\appendix
\section{Rayleigh expansion of a plane wave in spherical Bessel functions}

\subsection{Definitions and statement}

Let $\mathbf{k}$ and $\mathbf{r}$ be real vectors of lengths $k$ and $r$ that enclose the angle $\theta$, and write $x=kr\ge 0$ and $\mu=\cos\theta$. The indices $l$, $n$ and $N$ are non-negative integers, a prime denotes the derivative with respect to the argument, and a hat denotes a unit vector. The double factorial is $(2l+1)!!=1\cdot3\cdots(2l+1)$, with $(-1)!!=1$. The Legendre polynomials are defined by Rodrigues' formula,
\begin{equation}
P_l(\mu)=\frac{1}{2^l\,l!}\,\frac{d^l}{d\mu^l}(\mu^2-1)^l ,
\label{eq:rodrigues}
\end{equation}
and the spherical Bessel functions by
\begin{equation}
j_l(x)=(-x)^l\left(\frac{1}{x}\frac{d}{dx}\right)^{l}\frac{\sin x}{x}
\label{eq:jdef}
\end{equation}
for $x>0$ and by continuity at $x=0$. We prove that
\begin{equation}
e^{ikr\cos\theta}=\sum_{l=0}^{\infty}(2l+1)\,i^l\,j_l(kr)\,P_l(\cos\theta),
\label{eq:rayleigh}
\end{equation}
and that the series converges absolutely and uniformly for all angles and for $kr$ in any bounded interval. The proof identifies the Legendre coefficients of $e^{ix\mu}$ with an integral representation of $j_l$ and then shows that the series with these coefficients sums to $e^{ix\mu}$.

\subsection{Properties of the Legendre polynomials}

Let $f$ have $l$ continuous derivatives on $[-1,1]$. Multiply Eq.~\eqref{eq:rodrigues} by $f$ and integrate by parts $l$ times. The function $(\mu^2-1)^l$ has zeros of order $l$ at $\mu=\pm1$, so its first $l-1$ derivatives vanish there along with the function itself, and no boundary term arises. The factor $(-1)^l$ from the partial integrations turns $(\mu^2-1)^l$ into $(1-\mu^2)^l$, which gives
\begin{equation}
\int_{-1}^{1}f(\mu)P_l(\mu)\,d\mu=\frac{1}{2^l\,l!}\int_{-1}^{1}(1-\mu^2)^l f^{(l)}(\mu)\,d\mu .
\label{eq:parts}
\end{equation}
The odd moments of the weight $(1-\mu^2)^l$ vanish by symmetry. The substitution $t=\mu^2$ turns the even moments into Euler's beta integral,
\begin{equation}
m_{nl}=\int_{-1}^{1}\mu^{2n}(1-\mu^2)^l\,d\mu
=\int_0^1 t^{n-1/2}(1-t)^l\,dt
=\frac{\Gamma(n+\frac12)\,l!}{\Gamma(n+l+\frac32)} .
\label{eq:moments}
\end{equation}
With $\Gamma(\frac12)=\sqrt{\pi}$ and $\Gamma(l+\frac32)=\sqrt{\pi}\,(2l+1)!!/2^{l+1}$, the two lowest moments satisfy
\begin{equation}
m_{0l}=\frac{2^{l+1}\,l!}{(2l+1)!!},\qquad \frac{m_{1l}}{m_{0l}}=\frac{1}{2l+3}.
\label{eq:lowmoments}
\end{equation}

Now take $f=P_n$ with $n\le l$ in Eq.~\eqref{eq:parts}. Since $P_n$ has degree $n$, its $l$th derivative vanishes for $n<l$. For $n=l$ that derivative is the constant $(2l)!/(2^l\,l!)=(2l-1)!!$, and the right-hand side equals $(2l-1)!!\,m_{0l}/(2^l\,l!)$. The integral is symmetric in $n$ and $l$, so for all pairs of indices
\begin{equation}
\int_{-1}^{1}P_n(\mu)P_l(\mu)\,d\mu=\frac{2}{2l+1}\,\delta_{nl}.
\label{eq:orth}
\end{equation}

The function $v=(\mu^2-1)^l$ obeys $(\mu^2-1)v'=2l\mu v$. Differentiating this relation $l+1$ times by Leibniz's rule gives Legendre's equation,
\begin{equation}
\bigl[(1-\mu^2)P_l'\bigr]'=-l(l+1)P_l .
\label{eq:legendre}
\end{equation}
Multiplication by $P_n$, one partial integration and Eq.~\eqref{eq:orth} then yield the orthogonality relation of the derivatives,
\begin{equation}
\int_{-1}^{1}(1-\mu^2)P_n'P_l'\,d\mu=\frac{2l(l+1)}{2l+1}\,\delta_{nl}.
\label{eq:orthprime}
\end{equation}

To bound $P_l$, express the derivative in Eq.~\eqref{eq:rodrigues} by Cauchy's integral formula. For $|\mu|<1$ put $s=\sqrt{1-\mu^2}$ and take as contour the circle $z=\mu+is\,e^{i\psi}$, $0\le\psi\le2\pi$. On this circle $z^2-1=2(z-\mu)(\mu+is\cos\psi)$ and $dz=i(z-\mu)\,d\psi$, so that
\begin{equation}
P_l(\mu)=\frac{1}{2\pi i}\oint\frac{(z^2-1)^l\,dz}{2^l(z-\mu)^{l+1}}
=\frac{1}{2\pi}\int_0^{2\pi}(\mu+is\cos\psi)^l\,d\psi .
\label{eq:laplace}
\end{equation}
Because $\mu^2+s^2\cos^2\psi\le1$, the last integrand has modulus at most one, and continuity extends the resulting bound on $P_l$ to the end points. Markov's inequality states that a real polynomial of degree $l$ bounded in modulus by one on $[-1,1]$ has a derivative bounded there by $l^2$. Hence
\begin{equation}
|P_l(\mu)|\le1,\qquad |P_l'(\mu)|\le l^2,\qquad -1\le\mu\le1 .
\label{eq:Pbound}
\end{equation}

\subsection{Integral representation, series and bounds for $j_l$}

Consider the integrals
\begin{equation}
F_l(x)=\int_{-1}^{1}(1-\mu^2)^l\,e^{ix\mu}\,d\mu ,\qquad F_0(x)=\frac{2\sin x}{x}.
\label{eq:Fdef}
\end{equation}
The integrand is smooth and the interval is finite, so we may differentiate under the integral sign. The product $\mu(1-\mu^2)^l$ is the derivative of $-(1-\mu^2)^{l+1}/[2(l+1)]$, which vanishes at both end points. One partial integration therefore gives
\begin{equation}
F_l'(x)=i\int_{-1}^{1}\mu(1-\mu^2)^l e^{ix\mu}\,d\mu=-\frac{x}{2(l+1)}\,F_{l+1}(x).
\label{eq:Frec}
\end{equation}
Each application of $x^{-1}d/dx$ thus raises the index by one, and $l$ applications to $F_0$ produce $(-1)^lF_l/(2^l\,l!)$. Inserting $\sin x/x=F_0/2$ in Eq.~\eqref{eq:jdef}, we obtain Poisson's integral,
\begin{equation}
j_l(x)=\frac{x^l F_l(x)}{2^{l+1}\,l!}
=\frac{x^l}{2^{l+1}\,l!}\int_{-1}^{1}(1-\mu^2)^l\cos(x\mu)\,d\mu ,
\label{eq:poisson}
\end{equation}
where the sine part of the exponential has dropped out because it is odd in $\mu$.

The Taylor series of the cosine converges uniformly on the interval and may be integrated term by term. Equation~\eqref{eq:moments} and the identity $\Gamma(n+\frac12)=\sqrt{\pi}\,(2n)!/(4^n\,n!)$ give
\begin{equation}
j_l(x)=\frac{\sqrt{\pi}}{2}\sum_{n=0}^{\infty}\frac{(-1)^n\,(x/2)^{2n+l}}{n!\,\Gamma(n+l+\frac32)} .
\label{eq:jseries}
\end{equation}
The Bessel function of the first kind is defined by the series $J_\nu(x)=\sum_n(-1)^n(x/2)^{2n+\nu}/[n!\,\Gamma(n+\nu+1)]$. Comparison at $\nu=l+\frac12$ shows that, for $x>0$,
\begin{equation}
j_l(x)=\sqrt{\frac{\pi}{2x}}\;J_{l+1/2}(x).
\label{eq:jJ}
\end{equation}

By Eqs.~\eqref{eq:lowmoments} and \eqref{eq:poisson}, $j_l(x)$ is $x^l/(2l+1)!!$ times the average of $\cos(x\mu)$ with the non-negative, normalised weight $(1-\mu^2)^l/m_{0l}$. The average of $\mu^2$ with this weight is $1/(2l+3)$. Expanding the cosine gives the behaviour at small argument and fixed $l$,
\begin{equation}
j_l(x)=\frac{x^l}{(2l+1)!!}\left[1-\frac{x^2}{2(2l+3)}+O(x^4)\right].
\label{eq:small}
\end{equation}
An average of a cosine cannot exceed one in modulus, so the leading term is also a bound for every $x\ge0$:
\begin{equation}
|j_l(x)|\le\frac{x^l}{(2l+1)!!}.
\label{eq:jbound}
\end{equation}

\subsection{Proof of the expansion}

In view of Eq.~\eqref{eq:orth}, define the Legendre coefficients of the plane wave at fixed $x$ by
\begin{equation}
c_l(x)=\frac{2l+1}{2}\int_{-1}^{1}e^{ix\mu}P_l(\mu)\,d\mu .
\label{eq:cdef}
\end{equation}
The $l$th derivative of $e^{ix\mu}$ with respect to $\mu$ is $(ix)^le^{ix\mu}$. Equations~\eqref{eq:parts} and \eqref{eq:poisson} therefore give
\begin{equation}
c_l(x)=\frac{2l+1}{2}\,\frac{(ix)^l}{2^l\,l!}\,F_l(x)=(2l+1)\,i^l\,j_l(x),
\label{eq:coeff}
\end{equation}
which are the coefficients in Eq.~\eqref{eq:rayleigh}.

For the convergence, combine Eqs.~\eqref{eq:Pbound} and \eqref{eq:jbound}. For $0\le x\le X$, with any fixed $X>0$,
\begin{equation}
|c_l(x)P_l(\mu)|\le\frac{x^l}{(2l-1)!!}\le\frac{X^l}{(2l-1)!!}.
\label{eq:majorant}
\end{equation}
Successive terms of the majorant have the ratio $X/(2l+1)$, which tends to zero. By the Weierstrass $M$-test, the series $S=\sum_l c_lP_l$ converges absolutely and uniformly for $0\le x\le X$ and $|\mu|\le1$, and its sum is continuous.

It remains to identify the sum. Uniform convergence permits termwise integration, and Eq.~\eqref{eq:orth} shows that $S$ has the Legendre coefficients $c_l$. At fixed $x$ the continuous function $D(\mu)=e^{ix\mu}-S$ is therefore orthogonal to every $P_l$. Since $P_0,\dots,P_N$ span the polynomials of degree at most $N$, it is orthogonal to every polynomial. By the Weierstrass approximation theorem, some sequence of polynomials converges uniformly on $[-1,1]$ to the complex conjugate $D^*$. Passing to the limit along this sequence gives $\int_{-1}^{1}|D|^2\,d\mu=0$, and continuity forces $D=0$ at every point. This proves Eq.~\eqref{eq:rayleigh}.

The same majorant bounds the error of truncation. For $l\ge N+1$ the ratio of successive terms $x^l/(2l-1)!!$ is at most $x/(2N+3)$. Comparison with a geometric series gives, for $x<2N+3$,
\begin{equation}
\left|e^{ix\mu}-\sum_{l=0}^{N}(2l+1)\,i^l j_l(x)P_l(\mu)\right|
\le\frac{x^{N+1}}{(2N+1)!!}\left(1-\frac{x}{2N+3}\right)^{-1}.
\label{eq:remainder}
\end{equation}

\subsection{Three corollaries}

First, integrate the squared modulus of Eq.~\eqref{eq:rayleigh} over $\mu$. Equation~\eqref{eq:orth} removes the cross terms and leaves
\begin{equation}
\sum_{l=0}^{\infty}(2l+1)\,j_l(x)^2=1 ,
\label{eq:sumrule}
\end{equation}
so that $|j_l(x)|\le1$ for all $l$ and $x\ge0$.

Second, let $Y_{lm}$ be spherical harmonics orthonormal on the unit sphere. Their addition theorem, $(2l+1)P_l(\hat{\mathbf{k}}\cdot\hat{\mathbf{r}})=4\pi\sum_mY_{lm}(\hat{\mathbf{k}})Y_{lm}^*(\hat{\mathbf{r}})$, gives the expansion for an arbitrary choice of axes,
\begin{equation}
e^{i\mathbf{k}\cdot\mathbf{r}}=4\pi\sum_{l=0}^{\infty}\sum_{m=-l}^{l}i^l j_l(kr)\,Y_{lm}(\hat{\mathbf{k}})\,Y_{lm}^*(\hat{\mathbf{r}}).
\label{eq:general}
\end{equation}
Any linear combination $T_l$ of the harmonics of degree $l$ consequently satisfies
\begin{equation}
\int e^{\pm i\mathbf{k}\cdot\mathbf{r}}\,T_l(\hat{\mathbf{r}})\,d\Omega_r=4\pi(\pm i)^l j_l(kr)\,T_l(\hat{\mathbf{k}}).
\label{eq:project}
\end{equation}
The lower sign follows from the upper one on reversing $\mathbf{k}$, because $T_l$ has parity $(-1)^l$.

Third, differentiate Eq.~\eqref{eq:rayleigh} with respect to $\mu$. The differentiated terms are bounded by $l^2x^l/(2l-1)!!$, so their series converges uniformly and the operation is allowed. Division by $ix$ gives
\begin{equation}
e^{ix\mu}=\sum_{l=1}^{\infty}(2l+1)\,i^{l-1}\,\frac{j_l(x)}{x}\,P_l'(\mu).
\label{eq:derived}
\end{equation}
By Eq.~\eqref{eq:small}, the term $l=1$ tends to one as $x\to0$ and the others tend to zero. Since $(2l-1)!!\ge l!$, the sum of the moduli of the terms is at most $\sum_{l\ge1}l^2x^{l-1}/l!=(1+x)e^x$.

\subsection{Illustration: multipoles in K-shell photoionisation of Li$^+$}

We use Hartree atomic units, in which the speed of light is $1/\alpha$, with $\alpha$ the fine-structure constant. The model has two nonrelativistic electrons in a spin singlet and a fixed nucleus of charge $Z=3$. The initial spatial state is assumed to be a product of two orbitals proportional to $u(r)=e^{-\zeta r}$. Its kinetic, nuclear and repulsion energies add up to $\zeta^2-2Z\zeta+5\zeta/8$, and we choose the minimising exponent $\zeta=Z-5/16$, at which the energy is $-\zeta^2$. The final state is assumed to be the symmetrised product of the Li$^{2+}$ ground orbital, of energy $-Z^2/2$, and a plane wave of momentum $\mathbf{p}$. For a photon of energy $\omega$, the threshold $E_I$, the electron momentum and the photon wave number are then
\begin{equation}
E_I=\zeta^2-\frac{Z^2}{2},\qquad p=\sqrt{2(\omega-E_I)},\qquad k=\alpha\omega .
\label{eq:kinematics}
\end{equation}
We require $\omega>E_I$ and $k<\zeta$.

The light is linearly polarised along a unit vector $\boldsymbol{\epsilon}$ perpendicular to $\mathbf{k}$. It couples to each electron in first order through the operator $e^{i\mathbf{k}\cdot\mathbf{r}}\boldsymbol{\epsilon}\cdot\nabla$, and coupling to the spin is omitted. The matrix element of this operator between two spherical orbitals vanishes, because its integrand is odd under reflection in the plane perpendicular to $\boldsymbol{\epsilon}$. The two-electron amplitude thus reduces to a constant overlap factor times
\begin{equation}
M(\mathbf{p})=\int e^{-i\mathbf{p}\cdot\mathbf{r}}\,e^{i\mathbf{k}\cdot\mathbf{r}}\,\boldsymbol{\epsilon}\cdot\nabla u\;d^3r .
\label{eq:Mdef}
\end{equation}
By Fermi's golden rule the differential cross section is proportional to $|M|^2$, with a factor independent of the direction of $\mathbf{p}$. The dipole approximation replaces $e^{i\mathbf{k}\cdot\mathbf{r}}$ by one at unchanged $\omega$ and $p$, so this factor cancels in ratios to the dipole cross section $\sigma_{\mathrm{dip}}$.

Take the polar axis along $\mathbf{k}$ and measure the azimuth $\phi$ from $\boldsymbol{\epsilon}$. Then $\boldsymbol{\epsilon}\cdot\nabla u=-\zeta u\sin\theta\cos\phi$, and Eq.~\eqref{eq:derived} gives
\begin{equation}
e^{i\mathbf{k}\cdot\mathbf{r}}\,\boldsymbol{\epsilon}\cdot\nabla u
=-\zeta u\sum_{l=1}^{\infty}(2l+1)\,i^{l-1}\frac{j_l(kr)}{kr}\,T_l(\hat{\mathbf{r}}),
\qquad T_l=\sin\theta\,P_l'(\cos\theta)\cos\phi .
\label{eq:source}
\end{equation}
The function $T_l$ is a combination of $Y_{l,1}$ and $Y_{l,-1}$. The $l$th term therefore transfers angular momentum $l$ and parity $(-1)^l$ to the ion, which defines the electric multipole E$l$. The series is dominated by $\zeta(1+kr)e^{-(\zeta-k)r}$, which is integrable for $k<\zeta$, so it may be inserted in Eq.~\eqref{eq:Mdef} and integrated term by term. Equation~\eqref{eq:project}, applied to the electron wave, gives
\begin{equation}
M=4\pi i\zeta\sum_{l=1}^{\infty}(2l+1)R_l\,T_l(\hat{\mathbf{p}}),\qquad
R_l=\int_0^\infty e^{-\zeta r}j_l(pr)\,\frac{j_l(kr)}{kr}\,r^2\,dr .
\label{eq:multipoles}
\end{equation}
The same majorant, together with $|j_l(pr)|\le1$, makes this series uniformly convergent in $\hat{\mathbf{p}}$.

The amplitude can also be found in closed form. Put $\mathbf{q}=\mathbf{p}-\mathbf{k}$, integrate Eq.~\eqref{eq:Mdef} by parts, and use $\boldsymbol{\epsilon}\cdot\mathbf{k}=0$ and the case $l=0$ of Eq.~\eqref{eq:project}:
\begin{equation}
M=4\pi i\,(\boldsymbol{\epsilon}\cdot\mathbf{p})\int_0^\infty e^{-\zeta r}j_0(qr)\,r^2\,dr
=\frac{8\pi i\zeta\,\boldsymbol{\epsilon}\cdot\mathbf{p}}{(\zeta^2+q^2)^2}.
\label{eq:closed}
\end{equation}
From here on, $\mu$ denotes the cosine of the angle between $\mathbf{p}$ and $\mathbf{k}$. Then $\zeta^2+q^2=2pk(w-\mu)$, and equating the two forms of $M$ gives
\begin{equation}
\sum_{l=1}^{\infty}(2l+1)R_lP_l'(\mu)=\frac{1}{2pk^2(w-\mu)^2},\qquad
w=\frac{\zeta^2+p^2+k^2}{2pk}>1 .
\label{eq:match}
\end{equation}
Multiply by $(1-\mu^2)P_n'$ and integrate over $\mu$. Equation~\eqref{eq:orthprime} selects one term on the left, while a partial integration and Eq.~\eqref{eq:legendre} simplify the right. The result is
\begin{equation}
R_l=\frac{Q_l(w)}{2pk^2},\qquad
Q_l(w)=\frac12\int_{-1}^{1}\frac{P_l(\mu)\,d\mu}{w-\mu}
=\frac{1}{2^{l+1}}\int_{-1}^{1}\frac{(1-\mu^2)^l\,d\mu}{(w-\mu)^{l+1}},
\label{eq:Rl}
\end{equation}
where $Q_l$ is the Legendre function of the second kind and its last form follows from Eq.~\eqref{eq:parts}. That form shows that $0<R_{l+1}/R_l<1/[2(w-1)]$.

In the dipole approximation, Eq.~\eqref{eq:multipoles} reduces to its first term, and Eq.~\eqref{eq:closed} with $q=p$ fixes the radial integral as $R_{\mathrm{dip}}=2p/[3(\zeta^2+p^2)^2]$. By Eq.~\eqref{eq:orthprime} the $T_l$ are orthogonal on the sphere, with squared norm $2\pi l(l+1)/(2l+1)$. The multipoles therefore add without interference in the total cross section $\sigma=\sum_l\sigma_l$, with
\begin{equation}
\frac{\sigma_l}{\sigma_{\mathrm{dip}}}=\frac{l(l+1)(2l+1)}{6}\left(\frac{R_l}{R_{\mathrm{dip}}}\right)^2 .
\label{eq:partial}
\end{equation}

After integration over the azimuth, Eq.~\eqref{eq:closed} gives an angular distribution proportional to $(1-\mu^2)/(w-\mu)^4$. This has the antiderivative
\begin{equation}
H(\mu)=\frac{1-w^2}{3(w-\mu)^3}+\frac{w}{(w-\mu)^2}-\frac{1}{w-\mu},
\label{eq:anti}
\end{equation}
with $H(1)-H(-1)=4/[3(w^2-1)^2]$. The corresponding dipole integral is $\int_{-1}^{1}(1-\mu^2)\,d\mu=4/3$. Restoring the prefactors, we find the sum of all multipoles,
\begin{equation}
\frac{\sigma}{\sigma_{\mathrm{dip}}}=\left[\frac{(\zeta^2+p^2)^2}{4p^2k^2(w^2-1)}\right]^2 .
\label{eq:total}
\end{equation}
Define the asymmetry $\mathcal{A}$ as the fraction of electrons emitted with $\mu>0$ minus the fraction emitted with $\mu<0$. It vanishes in the dipole approximation, whereas Eq.~\eqref{eq:anti} gives
\begin{equation}
\mathcal{A}=\frac{H(1)+H(-1)-2H(0)}{H(1)-H(-1)}=\frac{3w^2-1}{2w^3}.
\label{eq:asym}
\end{equation}
If Eq.~\eqref{eq:multipoles} is cut off after E2, the distribution is proportional to $(1-\mu^2)(1+b\mu)^2$ with $b=5R_2/R_1$, and the asymmetry is $\mathcal{A}_{12}=3b/[4(1+b^2/5)]$.

For the numerical example take a photon energy of 3000 eV. The model has $\zeta=2.6875$ and a threshold of 74.1 eV. In atomic units $p=14.66$ and $k=0.8045$, so that $k<\zeta$ and $w=9.447$. Table~\ref{tab:multipoles} lists the first four multipoles.

\begin{table}[ht]
\centering
\caption{Multipole amplitudes and cross sections of the Li$^+$ model at a photon energy of 3000 eV, from Eqs.~\eqref{eq:Rl} and \eqref{eq:partial}.}
\label{tab:multipoles}
\begin{tabular}{cccc}
\hline
Multipole & $R_l/R_{\mathrm{dip}}$ & $\sigma_l/\sigma_{\mathrm{dip}}$ & Running sum \\
\hline
E1 & 1.000939 & 1.00187847 & 1.00187847 \\
E2 & 0.042502 & 0.00903214 & 1.01091061 \\
E3 & 0.001934 & 0.00005234 & 1.01096296 \\
E4 & 0.000091 & 0.00000025 & 1.01096321 \\
\hline
\end{tabular}
\end{table}

Equation~\eqref{eq:total} gives $\sigma/\sigma_{\mathrm{dip}}=1.01096321$, which the four terms reproduce to within one part in $10^8$. The cross section of the model exceeds its dipole value by 1.10\%. Of this excess, 0.90 percentage points come from E2, and 0.19 percentage points come from the departure of $j_1(kr)/(kr)$ from $1/3$ within E1. The asymmetry is $\mathcal{A}=0.1582$, and E1 and E2 together give $\mathcal{A}_{12}=0.1578$. The ratio $R_2/R_1=0.0425$ enters the asymmetry linearly at leading order, through interference, but enters the total cross section quadratically, through $\sigma_2/\sigma_1=5(R_2/R_1)^2$. In this nonrelativistic plane-wave model the forward asymmetry at the chosen energy is more than ten times the relative correction to the total cross section.

The asymmetry $\mathcal{A}$ stays well above the correction $\sigma/\sigma_{\mathrm{dip}}-1$ over the whole range of photon energies in the figure, drawn for $Z=3$ and $\zeta=2.6875$, although the correction grows faster. The curve for $\mathcal{A}_{12}$ nearly coincides with the full asymmetry, and the E2 term $\sigma_2/\sigma_{\mathrm{dip}}$ supplies most of the excess cross section, with a smaller part $\sigma_1/\sigma_{\mathrm{dip}}-1$ arising within E1. The vertical line marks the example at 3000 eV.

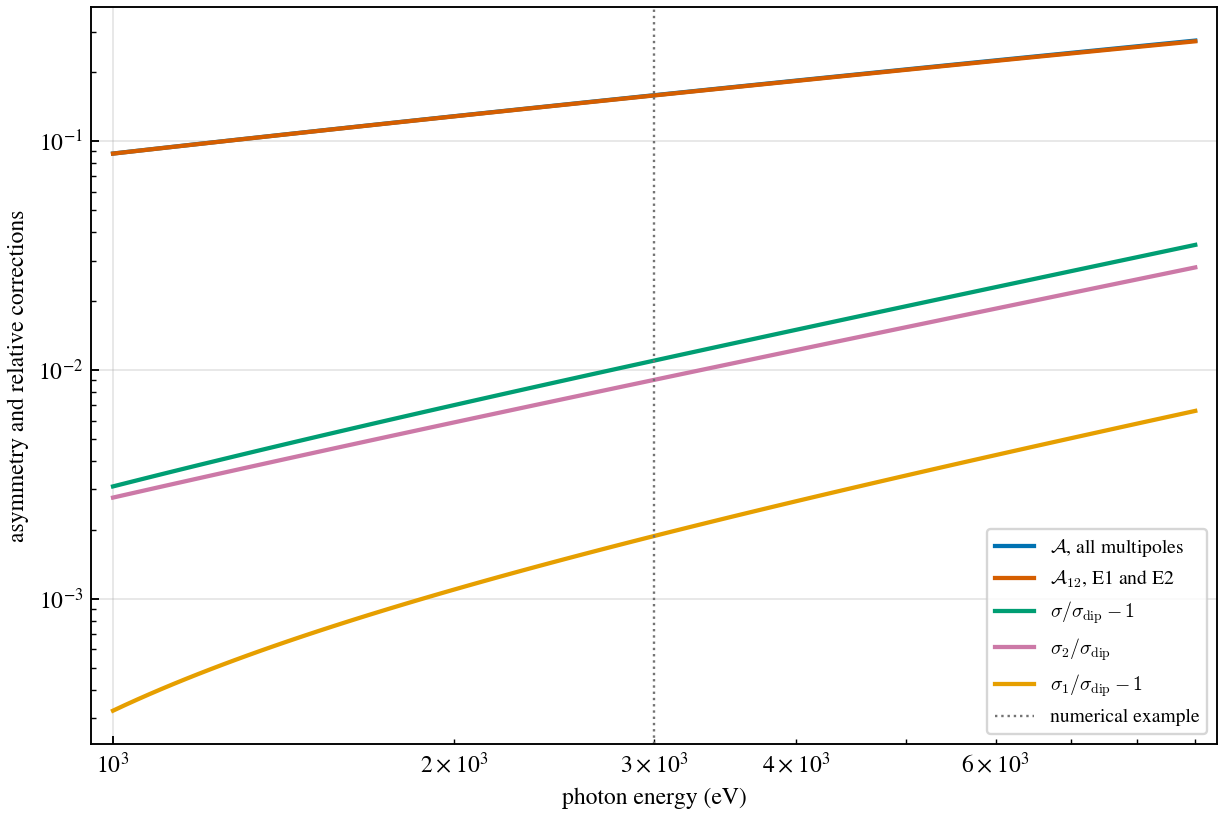

